# Which series resistor do I need to hold this film at 2 mA?

200 Ω will do. You ruled it out because the green curve in panel (a) has a falling part, but that part ends before 2 mA. A resistor has to beat the film's falling slope only at the current where you want to stay.

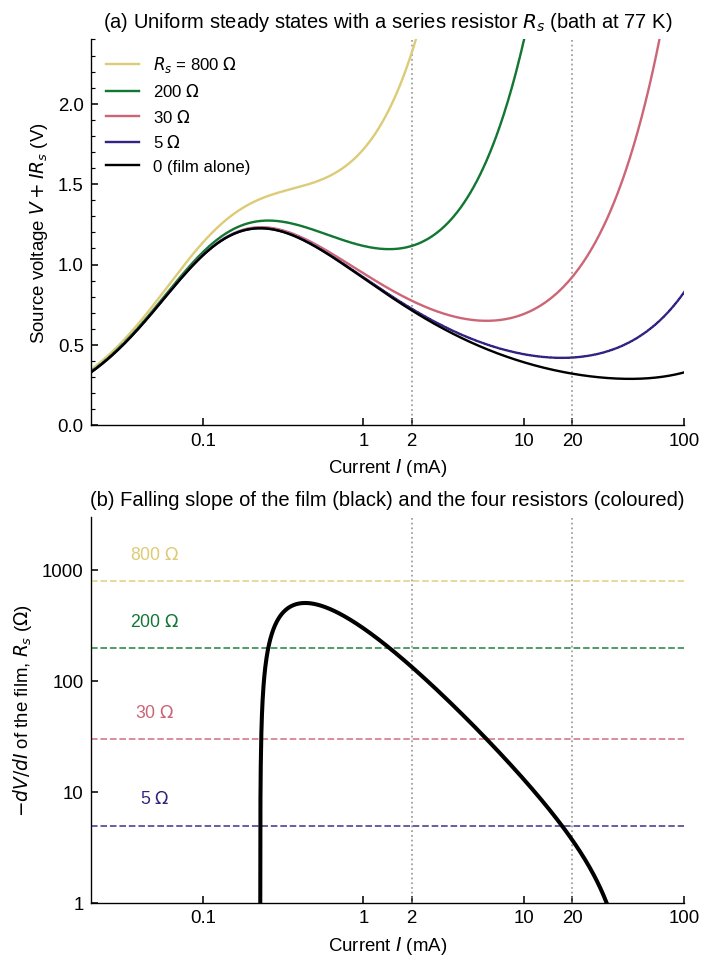

In panel (b), follow the dotted line at 2 mA up to the black curve. The height where they meet is the smallest resistance that works there. Two of your four resistors lie above it, and 200 Ω is the smaller.

The reason is thermal: this film conducts better when hot. If it warms slightly, the current rises, and the resistor takes a larger share of the source voltage. With enough resistance, the film's heating can no longer outrun its cooling.

**To reach 2 mA with 200 Ω:** raise the source just past the green peak. The current jumps to between 3 and 4 mA. Then lower the source to the voltage where green crosses the 2 mA line. Don't overshoot: the green valley is only about 0.02 V lower, and below it the film drops back to its cold, low-current state.

**Choose by purpose:**

- **Hold 2 mA with a steady source:** 200 Ω. It drops $0.002 \times 200 = 0.4$ V.
- **Trace the whole curve without jumps, or tolerate source drift:** 800 Ω, which clears the top of the black hump. The drop at 2 mA becomes 1.6 V.
- **Hold 20 mA:** repeat the reading at the second dotted line. Even 5 Ω passes, but narrowly, so I'd take 30 Ω. It costs 0.6 V, whereas 800 Ω would cost 16 V.

These values belong to a rough model of one oxygen-deficient tantalum oxide film in a 77 K bath, with a single temperature throughout. In a real device, also keep the capacitance across the film small and check for local hot spots: a series resistor limits the total current, not how it divides within the film.